\section*{Resistivity of an amorphous metal film with a nearby d resonance}

An amorphous metal film scatters its conduction electrons at every atom. If an empty d resonance lies just above the Fermi energy, the atomic potential is too strong for a first-order treatment, and the scattering matrix $t$ has to replace the potential $v$. The resistivity then follows from one phase shift and one value of the structure factor:
\begin{equation}
\rho=\frac{30\pi^3\hbar^3\,\sin^2\!\delta_2(E_F)\,S(2k_F)}{m e^2 k_F^2 E_F\Omega_0}.
\label{eq:goal}
\end{equation}
This tutorial derives the formula twice. The first route solves a transport equation for electrons in a field. The second drags the atoms through an electron gas and counts the heat. A model film then puts numbers to the result.

\subsection*{Model and conventions}

The film has volume $\Omega$ and holds $N$ identical atoms at fixed positions $\mathbf R_j$, so the volume per atom is $\Omega_0=\Omega/N$. The electron charge is $-e$ with $e>0$, and $m$ is the free-electron mass. Between the atoms the potential is constant. Energies are counted from that constant, so
\begin{equation}
E=\frac{\hbar^2k^2}{2m},\qquad n=\frac{Z}{\Omega_0}=\frac{k_F^3}{3\pi^2},
\label{eq:band}
\end{equation}
where $Z$ is the number of conduction electrons per atom. Both spin states are equally filled, and scattering conserves spin. The atomic arrangement is isotropic on average and enters through the structure factor
\begin{equation}
S(q)=\frac1N\Big\langle\Big|\sum_j e^{-i\mathbf q\cdot\mathbf R_j}\Big|^2\Big\rangle,\qquad \mathbf q=\mathbf k'-\mathbf k\neq0 .
\label{eq:S}
\end{equation}
Scattering through the angle $\theta$ at the Fermi surface gives $q=2k_F\sin(\theta/2)$. With $\mu=\cos\theta$ and $x=q/2k_F$ this reads $\mu=1-2x^2$.

\subsection*{One atom: from phase shifts to $t$}

Let $v(r)$ be the spherical potential of one atom, zero outside a finite radius. Far from the atom the wave is
\begin{equation}
\psi\to e^{i\mathbf k\cdot\mathbf r}+f(\theta)\frac{e^{ikr}}{r}.
\end{equation}
The free outgoing Green function, $-(m/2\pi\hbar^2)\,e^{ikR}/R$, gives the amplitude as an integral over the atom:
\begin{equation}
f=-\frac{m}{2\pi\hbar^2}\int e^{-i\mathbf k'\cdot\mathbf r}\,v\,\psi\,d^3r .
\end{equation}
Define $t$ as this integral divided by $\Omega_0$. It is an energy, and
\begin{equation}
t=-\frac{2\pi\hbar^2}{m\Omega_0}\,f .
\label{eq:tf}
\end{equation}

The phase shifts fix $f$. At large $r$ the part of the plane wave with angular momentum $l$ is
\begin{equation}
(2l+1)P_l(\cos\theta)\,\frac{e^{ikr}-(-1)^le^{-ikr}}{2ikr}.
\end{equation}
The atom leaves the incoming part unchanged and multiplies the outgoing part by $e^{2i\delta_l}$. The added outgoing wave therefore has the amplitude
\begin{equation}
f=\frac1k\sum_l(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).
\label{eq:f}
\end{equation}
Since $\hbar k=(2mE)^{1/2}$, Eq.~\eqref{eq:tf} becomes
\begin{equation}
t=-\frac{2\pi\hbar^3}{m(2mE)^{1/2}\Omega_0}\sum_l(2l+1)\sin\delta_l\,e^{i\delta_l}P_l(\cos\theta).
\label{eq:t}
\end{equation}

The weak-potential limit confirms sign and scale. There $\delta_l\to-(2mk/\hbar^2)\int v\,j_l^2(kr)\,r^2dr$, with $j_l$ the spherical Bessel function. The addition theorem $\sum_l(2l+1)j_l^2(kr)P_l(\cos\theta)=\sin(qr)/(qr)$ then gives
\begin{equation}
t\to\frac{4\pi}{\Omega_0}\int v(r)\,\frac{\sin qr}{qr}\,r^2dr=v(q),
\end{equation}
which is the Fourier transform of the potential per atomic volume.

\subsection*{Route 1: transport equation with the $t$-matrix}

\textbf{Step 1: the transition rate.} For plane waves normalised in $\Omega$, approximate the scattering matrix of the whole film by the sum of single-atom terms:
\begin{equation}
T_{\mathbf k'\mathbf k}=\frac{t}{N}\sum_je^{-i\mathbf q\cdot\mathbf R_j},\qquad
\langle|T_{\mathbf k'\mathbf k}|^2\rangle=\frac{S(q)|t|^2}{N}.
\end{equation}
The golden rule with $T$ in place of the potential gives
\begin{equation}
W_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\,\frac{S(q)|t|^2}{N}\,\delta(E'-E).
\end{equation}

\textbf{Step 2: the distribution.} Apply a field $\mathcal E$ along $z$ and write the occupation as $f_0(E)+g_{\mathbf k}$, where $f_0$ is the Fermi function. The rate depends on $\theta$ and is symmetric in $\mathbf k$ and $\mathbf k'$, so the exclusion factors cancel. To first order in the field, the steady state obeys
\begin{equation}
-e\mathcal E v_z\frac{\partial f_0}{\partial E}=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}\,(g_{\mathbf k'}-g_{\mathbf k}).
\label{eq:boltz}
\end{equation}
Try $g_{\mathbf k}=e\mathcal E\tau v_z\,\partial f_0/\partial E$. Averaging over the azimuth about $\mathbf k$ turns $v_z'$ into $v_z\cos\theta$. The trial form therefore solves Eq.~\eqref{eq:boltz} if
\begin{equation}
\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}(1-\cos\theta).
\end{equation}

\textbf{Step 3: the sum over final states.} Spin is conserved, so one spin state counts. Replace the sum by $\Omega/(2\pi)^3\int d^3k'$ and use $\int k'^2\delta(E'-E)\,dk'=mk/\hbar^2$. At the Fermi surface
\begin{equation}
\frac1\tau=\frac{m k_F\Omega_0}{2\pi\hbar^3}\int_{-1}^{1}(1-\mu)\,S|t|^2\,d\mu
=\frac{m k_F\Omega_0}{\pi\hbar^3}\int_0^1 4x^3S|t|^2\,dx .
\label{eq:tau}
\end{equation}
The second form uses $1-\mu=2x^2$ and $|d\mu|=4x\,dx$.

\textbf{Step 4: the resistivity.} For a degenerate gas, $-\partial f_0/\partial E$ acts as a delta function at $E_F$. With both spins, the density of states per volume is $D=mk_F/(\pi^2\hbar^2)=3n/(2E_F)$, and the current density is
\begin{equation}
j=e^2\mathcal E\tau D\,\frac{v_F^2}{3}=\frac{ne^2\tau}{m}\,\mathcal E .
\end{equation}
Hence $\rho=m/(ne^2\tau)$. Inserting $n$ and $\tau$ gives the extended Ziman formula:
\begin{equation}
\rho=\frac{3\pi m^2\Omega_0}{\hbar^3e^2k_F^2}\int_0^1 4x^3\,S(2k_Fx)\,|t|^2\,dx .
\label{eq:ziman}
\end{equation}

\textbf{Step 5: the d wave.} Keep the term $l=2$ in Eq.~\eqref{eq:t}:
\begin{equation}
|t|^2=\left(\frac{2\pi\hbar^2}{mk_F\Omega_0}\right)^{2}25\,\sin^2\!\delta_2\,P_2^2(1-2x^2).
\end{equation}
Replace $S(q)$ by its value at $q=2k_F$. The weight $4x^3P_2^2$ has its largest value there, because $x^3$ and $P_2^2$ both reach their maximum of 1 at $x=1$. The remaining integral is
\begin{equation}
\int_0^1 4x^3P_2^2(1-2x^2)\,dx=\frac12\int_{-1}^1(1-\mu)P_2^2(\mu)\,d\mu=\frac15 ,
\label{eq:fifth}
\end{equation}
since the term odd in $\mu$ vanishes. Equation~\eqref{eq:ziman} becomes
\begin{equation}
\rho=\frac{60\pi^3\hbar\,\sin^2\!\delta_2\,S(2k_F)}{e^2k_F^4\Omega_0}.
\label{eq:sixty}
\end{equation}
Substituting $1/k_F^2=\hbar^2/(2mE_F)$ once gives Eq.~\eqref{eq:goal}.

The angular factor $P_2^2$ has to stay inside the integral. Taking $|t|^2$ at $2k_F$ as well would replace $1/5$ by 1 and make the resistivity five times too large.

\subsection*{Route 2: heat from atoms dragged through the electron gas}

This route needs neither a transport equation nor the golden rule. It uses the frame in which the electron gas has no drift and the atoms move with a small velocity $\mathbf u$.

\textbf{Step 1: electrical meaning of the heat.} Seen from the atoms, the electrons drift at $-\mathbf u$, so the current density has magnitude $neu$. In a steady current, the field force per volume, $ne\mathcal E$, balances the friction force per volume between atoms and electrons. In the frame of the gas, the moving atoms do work at the rate
\begin{equation}
p=ne\mathcal E\,u=j\mathcal E=\rho\,(neu)^2
\label{eq:heat}
\end{equation}
per volume. Finding $p$ to order $u^2$ gives $\rho$.

\textbf{Step 2: energy gained in one collision.} The atoms are rigid scatterers, so a collision conserves the electron's energy in their frame:
\begin{equation}
|\mathbf k'-m\mathbf u/\hbar|=|\mathbf k-m\mathbf u/\hbar| .
\end{equation}
Squaring both sides shows that the energy in the frame of the gas changes by
\begin{equation}
w=E'-E=\hbar\,\mathbf u\cdot\mathbf q .
\end{equation}

\textbf{Step 3: which collisions are allowed.} Let the gas be a filled Fermi sphere. A transition needs an occupied initial state and an empty final state, so $w>0$ and $E_F-w<E<E_F$. This energy window contains $Dw$ electrons per volume, and each gains $w$. The heat therefore contains $Dw^2$, restricted to $w>0$.

At fixed $\theta$, the pair $\mathbf k,\mathbf k'$ takes all orientations with equal weight. The cosine $y$ between $\mathbf q$ and $\mathbf u$ is thus uniform on $[-1,1]$, and
\begin{equation}
\langle w^2\rangle_{w>0}=\hbar^2u^2q^2\,\frac12\int_0^1y^2dy
=\frac{\hbar^2u^2q^2}{6}=\frac{\hbar^2u^2k_F^2}{3}(1-\cos\theta).
\end{equation}
The average counts excluded orientations as zero. The factor $1-\cos\theta$ arises here from energy bookkeeping.

\textbf{Step 4: the collision rate.} One electron carries the flux $v_F/\Omega$. The waves from all atoms add, which gives the differential cross-section $NS(q)|f|^2$. The rate into the solid angle $d\omega$ is $(v_F/\Omega_0)\,S|f|^2d\omega$. Replacing $S(q)$ by $S(2k_F)$ gives
\begin{equation}
p=D\,\frac{\hbar^2k_F^2u^2}{3}\,\frac{v_F}{\Omega_0}\,S(2k_F)\,\sigma_{tr},\qquad
\sigma_{tr}=\int(1-\cos\theta)|f|^2d\omega .
\end{equation}
Because $D\hbar^2k_F^2/3=nm$, Eq.~\eqref{eq:heat} yields
\begin{equation}
\rho=\frac{m v_F\,S(2k_F)\,\sigma_{tr}}{ne^2\Omega_0}.
\label{eq:rhosig}
\end{equation}

\textbf{Step 5: the cross-section from phase differences.} Write $a_l=e^{i\delta_l}\sin\delta_l$. The Legendre integrals
\begin{equation}
\int_{-1}^1P_l^2\,d\mu=\frac{2}{2l+1},\qquad
\int_{-1}^1\mu P_lP_{l+1}\,d\mu=\frac{2(l+1)}{(2l+1)(2l+3)}
\end{equation}
turn the angular integral into a sum:
\begin{equation}
\sigma_{tr}=\frac{4\pi}{k_F^2}\sum_l\Big[(2l+1)|a_l|^2-2(l+1)\,\mathrm{Re}\,(a_la_{l+1}^*)\Big].
\end{equation}
Split $2l+1$ into $(l+1)+l$ and shift the index in the second part. The bracket becomes a square, and $a_l=(e^{2i\delta_l}-1)/2i$ gives
\begin{equation}
\sigma_{tr}=\frac{4\pi}{k_F^2}\sum_l(l+1)|a_l-a_{l+1}|^2
=\frac{4\pi}{k_F^2}\sum_l(l+1)\sin^2(\delta_l-\delta_{l+1}).
\end{equation}
If $\delta_2$ alone differs from zero, the terms $l=1$ and $l=2$ contribute $2\sin^2\delta_2$ and $3\sin^2\delta_2$. Thus
\begin{equation}
\sigma_{tr}=\frac{20\pi}{k_F^2}\sin^2\!\delta_2 .
\label{eq:sigma}
\end{equation}
With $v_F=\hbar k_F/m$ and $n=k_F^3/3\pi^2$, Eq.~\eqref{eq:rhosig} reproduces Eq.~\eqref{eq:sixty} and hence Eq.~\eqref{eq:goal}.

\subsection*{What each route assumes}

\textbf{Both routes} take a parabolic band, elastic scattering, fixed and identical atoms, and a degenerate electron gas. Both add the waves scattered once by each atom and omit scattering from atom to atom. Both keep the d wave alone, set $S(q)=S(2k_F)$, and use the amplitude $f$ of a single atom.

\textbf{Route 1} assumes that the golden rule and a transport equation describe the electrons, with successive collisions independent. It derives the shape of the disturbed distribution. To first order, $g_{\mathbf k}$ is a rigid shift of the Fermi sphere.

\textbf{Route 2} assumes that rigid shift from the start, because it takes a filled sphere in the frame of the gas. It also assumes a steady balance of forces and a small $u$. In return, it obtains the rate from wave flux and the resistivity from energy conservation.

\subsection*{A model film}

Take a model amorphous metal line with assumed values $Z=2$, $\Omega_0=20$~\AA$^3$ and $S(2k_F)=1.2$. Equation~\eqref{eq:band} gives $k_F=14.4$~nm$^{-1}$ and $E_F=7.86$~eV. Let the d resonance lie at $E_r>E_F$ with an assumed full width $\Gamma=1.0$~eV, and take the resonance form
\begin{equation}
\tan\delta_2=\frac{\Gamma/2}{E_r-E_F},\qquad
\sin^2\!\delta_2=\frac{(\Gamma/2)^2}{(E_r-E_F)^2+(\Gamma/2)^2}.
\end{equation}

The mean free path $\ell=v_F\tau=\Omega_0/(S\sigma_{tr})$ tests the picture of electrons with a sharp wavevector, which requires $k_F\ell>1$. From Eqs.~\eqref{eq:band} and \eqref{eq:sigma},
\begin{equation}
k_F\ell=\frac{3\pi Z}{20\,S(2k_F)\sin^2\!\delta_2}.
\label{eq:kl}
\end{equation}
For three assumed resonance positions, with all other inputs fixed, the model gives:

\begin{center}
\begin{tabular}{cccc}
$E_r-E_F$ (eV) & $\sin^2\delta_2$ & $\rho$ ($\mu\Omega\,$cm) & $k_F\ell$\\
\hline
3.0 & 0.0270 & 29.2 & 29.1\\
2.0 & 0.0588 & 63.4 & 13.4\\
1.5 & 0.100 & 108 & 7.85
\end{tabular}
\end{center}

From the first row to the last, the resistivity rises by a factor of 3.70. For the last row, a film of thickness 5~nm has a sheet resistance of 216~$\Omega$ per square if its resistivity is that of the bulk model. The mean free path is then 0.547~nm, less than a fifth of the thickness.

If the resonance moves down to $E_F$, then $\sin^2\delta_2=1$ and Eq.~\eqref{eq:kl} gives $k_F\ell=0.785$. This is below 1, so the model film no longer meets the condition for a sharp wavevector.

All three curves of the resistivity against $E_r-E_F$ meet at $E_r=E_F$, although their widths $\Gamma$ are 0.5, 1.0 and 2.0~eV. The other inputs are fixed at $Z=2$, $\Omega_0=20$~\AA$^3$ and $S(2k_F)=1.2$. Above the horizontal line $k_F\ell$ is less than 1, and a wider resonance reaches this line farther from the Fermi energy.

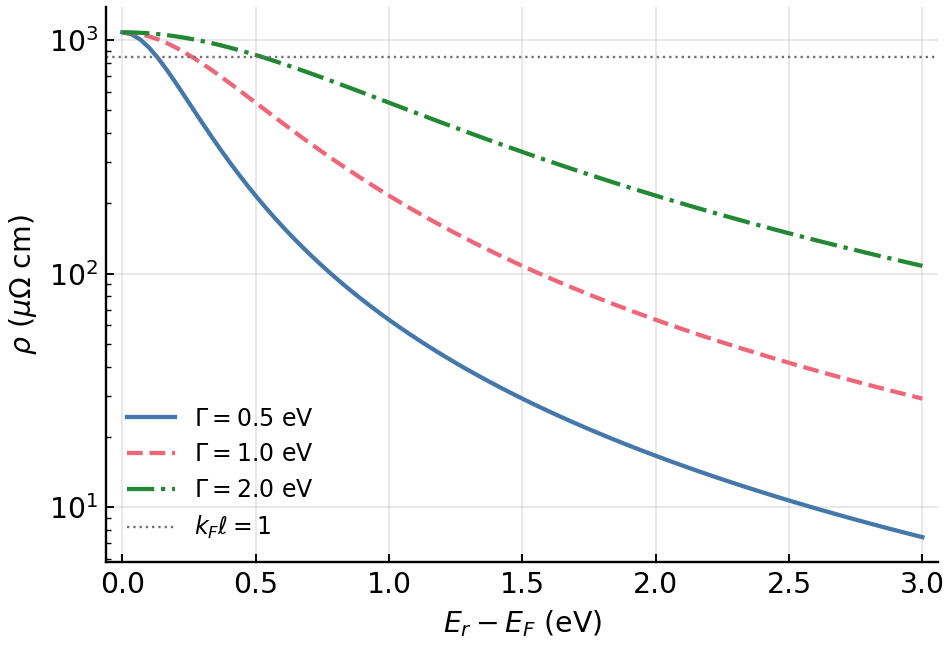

\subsection*{Testing the choice $S(q)=S(2k_F)$}

Suppose that $S$ falls linearly in $q^2$ from backward to forward scattering:
\begin{equation}
S(q)=S(2k_F)\,[1-b(1-x^2)],\qquad 0\le b\le1 .
\end{equation}
The integral with the d-wave weight multiplies Eq.~\eqref{eq:goal} by
\begin{equation}
5\int_0^1 4x^3P_2^2(1-2x^2)\,[1-b(1-x^2)]\,dx=1-\frac{5b}{21}.
\end{equation}
Even for $b=1$, where $S$ vanishes in the forward direction, the factor is $16/21$. The last row of the table would then change from 108 to 82.2~$\mu\Omega\,$cm. Within this family of structure factors, setting $S(q)=S(2k_F)$ gives an upper bound on the d-wave resistivity.